# Fluorine atoms in a helium flow tube: wall loss against three-body recombination

Fluorine atoms carried in helium through a fluoropolymer-lined tube disappear in two ways. An atom can be lost at the wall, or two atoms can combine while a helium atom M takes up energy:

$$\mathrm{F}\xrightarrow{\text{wall}}\text{products},\qquad \mathrm{F+F+M\to F_2+M}.$$

The first channel is linear in the atom density $n$ and the second is quadratic. Two dimensionless numbers decide which one controls the atoms that reach the outlet.

## Rate law and conventions

The premises are:

- Temperature, helium density $M$ and flow velocity $u$ are constant along the tube.
- The density $n$ is uniform over each cross-section, and the gas moves as a plug, so that position $z$ corresponds to time $t=z/u$.
- No reaction returns fluorine atoms to the gas.
- Helium is the third body.

The coefficient $k_r$ counts recombination *events*: their rate per volume is $k_rMn^2$. Each event removes two atoms, hence

$$\frac{dn}{dt}=-k_wn-2k_rMn^2,\qquad n(0)=n_0 .$$

Dividing by $-n^2$ gives a linear equation for the reciprocal density:

$$\frac{d}{dt}\frac1n=k_w\frac1n+2k_rM .$$

Its solution is

$$\frac1n=\left(\frac1{n_0}+\frac{2k_rM}{k_w}\right)e^{k_wt}-\frac{2k_rM}{k_w},$$

and inversion yields

$$n(t)=\frac{n_0e^{-k_wt}}{1+\dfrac{2k_rMn_0}{k_w}\left(1-e^{-k_wt}\right)} .$$

## Dimensional analysis

The coefficients $k_r$ and $M$ enter through their product. This leaves five quantities: $n$, $n_0$, $t$, $k_w$ and $2k_rM$. Their dimensions are built from two independent ones, density and time, so three dimensionless groups remain:

$$y=\frac n{n_0},\qquad \theta=k_wt,\qquad \beta=\frac{2k_rMn_0}{k_w}.$$

Here $\theta$ is the residence time measured in wall lifetimes, and $\beta$ is the ratio of recombination loss to wall loss at the inlet. The solution becomes

$$y=\frac{e^{-\theta}}{1+\beta(1-e^{-\theta})}.$$

Two combinations are useful below:

- $s=\beta\theta=2k_rMn_0t$ does not contain $k_w$.
- $\zeta=\beta(1-e^{-\theta})$ is the term added to 1 in the denominator.

## Limits and leading corrections

### Short time

Expanding in $\theta$ at fixed $\beta$ gives

$$y=1-(1+\beta)\theta+\tfrac12(1+\beta)(1+2\beta)\theta^2+\dots$$

The linear term equals $-(\theta+s)$: at first order the two losses add. The quadratic term is small beside the linear one when $(1+2\beta)\theta\ll2$.

### Weak recombination: small $k_r$, $M$ or $n_0$

At fixed $\theta$ and small $\beta$,

$$y=e^{-\theta}\left[1-\beta(1-e^{-\theta})+\dots\right].$$

The pure wall law $e^{-\theta}$ exceeds the full solution by the factor $1+\zeta$, whatever the size of $\beta$. The condition for using it is therefore $\zeta\ll1$. A short tube can satisfy this even when $\beta$ is large.

### Strong recombination: large $k_r$, $M$ or $n_0$

At fixed $\theta$ and large $\beta$,

$$y=\frac1{\beta(e^\theta-1)}\left[1-\frac1{\beta(1-e^{-\theta})}+\dots\right].$$

Multiplication by $n_0$ shows that the outlet density approaches a ceiling independent of $n_0$:

$$n_c=\frac{k_w}{2k_rM}\,\frac1{e^\theta-1}.$$

The full solution is the fraction $\zeta/(1+\zeta)$ of this ceiling. Half the ceiling is reached at $\zeta=1$. Beyond that point, a richer feed mostly produces more $\mathrm{F_2}$ and more wall loss, with little gain in atoms at the outlet.

### Weak wall loss: small $k_w$

As $k_w$ tends to zero, $\beta$ diverges, so the quantity to hold fixed is $s$. Then

$$\frac1y=e^\theta+s\,\frac{e^\theta-1}\theta=1+s+\theta\left(1+\frac s2\right)+\dots$$

and

$$y=\frac1{1+s}\left[1-\frac{2+s}{2(1+s)}\,\theta+\dots\right].$$

The leading term is pure second-order decay, $n_0/(1+2k_rMn_0t)$. The coefficient of $\theta$ in the bracket falls in magnitude from 1 at small $s$ to $1/2$ at large $s$, so the condition for this limit is $\theta\ll1$ for every $s$.

### Strong wall loss: large $k_w$

With $s$ fixed and $\theta$ large, $\beta=s/\theta$ is small and

$$y=e^{-\theta}\left[1-\frac s\theta+\dots\right].$$

The wall thins the gas before much recombination can occur.

### Late time

At fixed $\beta$ and large $\theta$,

$$y=\frac{e^{-\theta}}{1+\beta}\left[1+\frac{\beta}{1+\beta}e^{-\theta}+\dots\right].$$

The decay is exponential again, with an apparent initial density $n_0/(1+\beta)$. Early recombination leaves its mark on the amplitude, while the final slope of $\ln n$ is $-k_w$.

The limits $k_w\to0$ and $t\to\infty$ cannot be exchanged. At $k_w=0$ the tail falls as $1/t$; for any positive $k_w$ it is eventually exponential.

## Where the crossovers lie

**Equal local rates.** The two loss terms are equal at

$$n_\times=\frac{k_w}{2k_rM}.$$

If $\beta>1$, the gas starts above $n_\times$ and recombination leads at first. Setting $\beta y=1$ gives the time at which the wall takes over:

$$t_\times=\frac1{k_w}\ln\frac{2\beta}{1+\beta}.$$

Since $2\beta/(1+\beta)<2$, this time is below $(\ln2)/k_w$ however rich the feed. If $\beta<1$, wall loss leads from the inlet onward.

**Equal total losses.** The fraction of the initial atoms lost at the wall up to $\theta$ is

$$w=\int_0^\theta y\,d\theta'=\frac1\beta\ln\left[1+\beta(1-e^{-\theta})\right].$$

For complete decay it becomes $\ln(1+\beta)/\beta$, which decreases steadily from 1 to 0 as $\beta$ grows. It equals $1/2$ at $\beta=$ 2.51. This exceeds 1 because the wall continues to collect atoms after recombination has slowed.

**Pressure.** Let the feed ratio $x=n_0/M$, the temperature, $k_w$ and the residence time be fixed. With helium pressure $p=Mk_BT$,

$$\beta=\frac{2k_rx}{k_w}\left(\frac p{k_BT}\right)^2 .$$

One factor of $p$ comes from the third body and one from the atom density. The inlet rates are equal at

$$p_\times=k_BT\sqrt{\frac{k_w}{2k_rx}} .$$

The outlet density has the form $n\propto p/(1+ap^2)$, where $ap^2=\zeta$. It rises as $p$ at low pressure and falls as $1/p$ at high pressure. Its derivative vanishes at $\zeta=1$, so the largest outlet density occurs at

$$p_{\max}=\frac{p_\times}{\sqrt{1-e^{-\theta}}},$$

where $y=e^{-\theta}/2$: recombination has halved what the wall alone would have let through.

## Numbers for the helium tube

The tube has radius $R_t=$ 1 cm and length $L=$ 1 m. Helium at 1 Torr and 300 K flows at 5 m/s, with a feed ratio $x=$ 0.01. The residence time is 0.200 s.

For the lining, assume a loss probability per wall collision $\gamma=$ 10⁻⁴. For recombination, assume $k_r=$ 10⁻³³ cm⁶/s. The results below belong to this model.

At small $\gamma$ the atoms striking the wall have a Maxwellian flux $n\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi m_F)}$. A cylinder has wall area $2/R_t$ per unit volume, so

$$k_w=\gamma\,\frac{\bar v}4\,\frac2{R_t}=\frac{\gamma\bar v}{2R_t}.$$

With $m_F=$ 18.998 amu, this gives:

| Quantity | Value |
|---|---|
| Mean speed $\bar v$ | 578 m/s |
| Wall rate $k_w$ | 2.89 s⁻¹ |
| Helium density $M$ | 3.22 × 10¹⁶ cm⁻³ |
| Inlet atom density $n_0$ | 3.22 × 10¹⁴ cm⁻³ |
| $\theta$ | 0.578 |
| $\beta$ | 0.00717 |
| $\zeta$ | 0.00315 |
| Outlet fraction $y$ | 0.559 |
| Crossover density $n_\times$ | 4.49 × 10¹⁶ cm⁻³ |

The pure wall law would give an outlet fraction of 0.561, too high by the relative amount $\zeta$. The crossover density exceeds the helium density. Hence, for every feed with $n_0<M$, wall loss is the faster channel throughout this tube at this pressure.

Raising the pressure at fixed $x$, $u$, $T$ and $\gamma$ changes the balance. The last column is the wall's share of all atoms lost before the outlet, $w/(1-y)$.

| Helium pressure (Torr) | $\beta$ | $y$ | Outlet density (cm⁻³) | Wall share |
|---|---|---|---|---|
| 1 | 0.00717 | 0.559 | 1.80 × 10¹⁴ | 0.994 |
| 10 | 0.717 | 0.427 | 1.37 × 10¹⁵ | 0.666 |
| 100 | 71.7 | 0.0173 | 5.56 × 10¹⁴ | 0.0494 |

The inlet rates become equal at $p_\times=$ 11.8 Torr, and the outlet density peaks at $p_{\max}=$ 17.8 Torr. At 100 Torr the wall would take over at $t_\times=$ 0.235 s, which is later than the residence time, so recombination leads along the whole tube. The outlet density there is 0.969 of its ceiling.

At which helium pressure is the outlet atom density largest, and what limits it on either side? The plot shows the full solution with the pure wall law $n_0e^{-\theta}$ and the ceiling $n_c$, at fixed $x=$ 0.01, $T=$ 300 K, $k_w=$ 2.89 s⁻¹, $k_r=$ 10⁻³³ cm⁶/s and a residence time of 0.200 s. The density follows the rising wall law at low pressure and the falling ceiling at high pressure; its maximum lies at the pressure where these two limits cross, at half their common value.

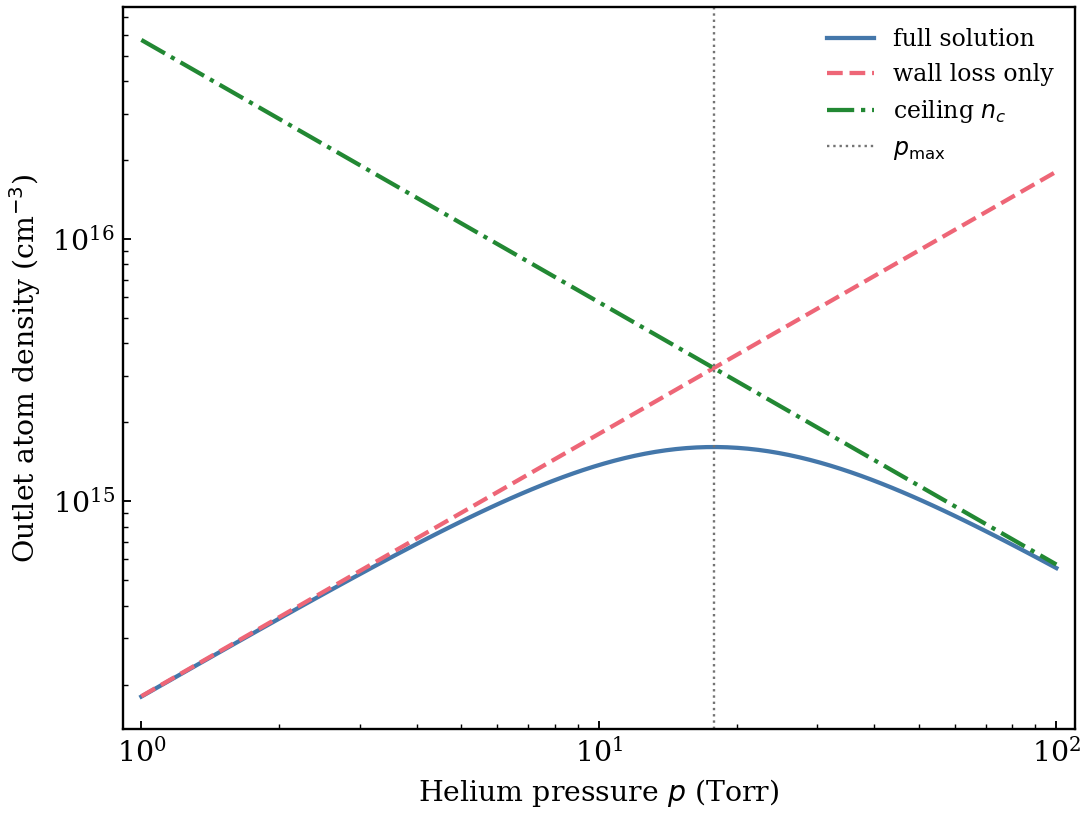

The assumed coefficients enter $p_\times$ as $\sqrt{\gamma/k_r}$. A fourfold larger $\gamma$ therefore doubles $p_\times$, and a fourfold larger $k_r$ halves it.

## Reading a wall rate from inlet and outlet densities

Treating the decay as purely first order defines an apparent rate

$$k_{\text{app}}=\frac1t\ln\frac{n_0}{n}=k_w+\frac1t\ln(1+\zeta).$$

For small $\zeta$ this becomes

$$k_{\text{app}}=k_w+2k_rMn_0\,\frac{1-e^{-\theta}}\theta+\dots$$

At fixed $M$ and $t$, a plot of $k_{\text{app}}$ against $n_0$ thus has intercept $k_w$, and its initial slope gives $k_r$. For the tube at 1 Torr, the relative excess of $k_{\text{app}}$ over $k_w$ is 0.00543.

## Which form to use

| Condition | Outlet fraction $y$ |
|---|---|
| $\theta\ll1$ and $s\ll1$ | $1-\theta-s$ |
| $\theta\ll1$, any $s$ | $1/(1+s)$ |
| $\zeta\ll1$ | $e^{-\theta}$ |
| $\zeta\gg1$ | $1/[\beta(e^\theta-1)]$ |
| $\theta\gg1$ | $e^{-\theta}/(1+\beta)$ |

Compute $\theta$ and $\beta$ first, then $s$ and $\zeta$. If none of the conditions holds, the full solution applies under the premises of the rate law.